Nasrin and Tomasi want to stop light in the TM0 mode, the lowest mode between two metal plates filled with doped GaAs quantum wells. They plan several samples with gaps of different widths, all at least 10 meV, around one shared centre. Its exact energy is free, because their laser is tunable, so they can follow either red line on the map. The map comes from a lossless model of isolated wells, with all electrons in the first subband. They are picking the first stack for more detailed calculations.

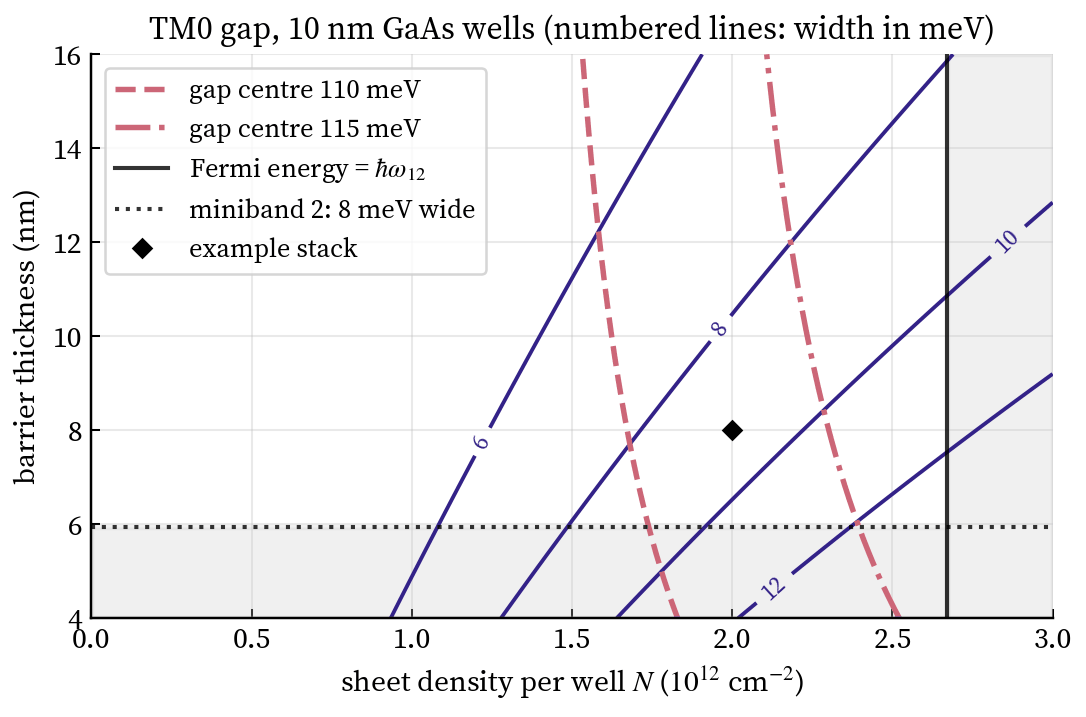

**Tomasi:** Both lines are possible. Each crosses the contour marked 10. I'd take the dashed one, since it needs fewer electrons.

**Nasrin:** I read it differently: only the dash-dotted line is possible.

**Tomasi:** But the dashed line does reach 10.

**Nasrin:** Follow it down to that crossing and see which side of the dotted line you're on.

**Tomasi:** In the grey strip. So the barriers there are too thin?

**Nasrin:** Yes. Below the dotted line, tunnelling spreads the second subband over more than 8 meV, the linewidth we assume for the transition. The contours still treat the wells as isolated, so I wouldn't build on that 10.

**Tomasi:** Could I keep the barriers thick and add electrons instead?

**Nasrin:** That widens the gap, but you leave the dashed line to the right. More electrons push both edges up, the upper one faster, so the centre climbs too. Thinner barriers leave the upper edge alone and lower the bottom one. To widen the gap at a fixed centre, you need both changes together.

**Tomasi:** Which is why the red lines lean right as they go down. Then on the dash-dotted line, our usable piece runs from the 10 contour down to the dotted line.

**Nasrin:** The top end isolates the wells best, and the bottom end gives the widest gap. I'd start between them, with 7 nm barriers.

**Tomasi:** There the line sits about midway between two contours, so roughly 11 meV. The density is about $2.35\times10^{12}\ \mathrm{cm^{-2}}$ per well. Is the second subband still empty?

**Nasrin:** The Fermi energy is proportional to density, and at the vertical line it equals the subband spacing, 95.4 meV. So ours is

$$\frac{2.35}{2.67}\times 95.4\ \mathrm{meV}\approx 84\ \mathrm{meV}.$$

**Tomasi:** That leaves 11 meV, and $k_BT$ at room temperature is about 26 meV. We'd have to cool it.

**Nasrin:** And expect strong attenuation rather than a perfect stop, because the gap is only about 1.4 linewidths wide. Don't set the laser by the red labels, either: nonparabolic bands, left out here, would lower both edges by roughly 8 meV.

**Tomasi:** Both together, so the gap moves but keeps about the same width, and width is what decided between the lines. Then 7 nm goes into the next calculation, and we tune the laser to the centre it gives.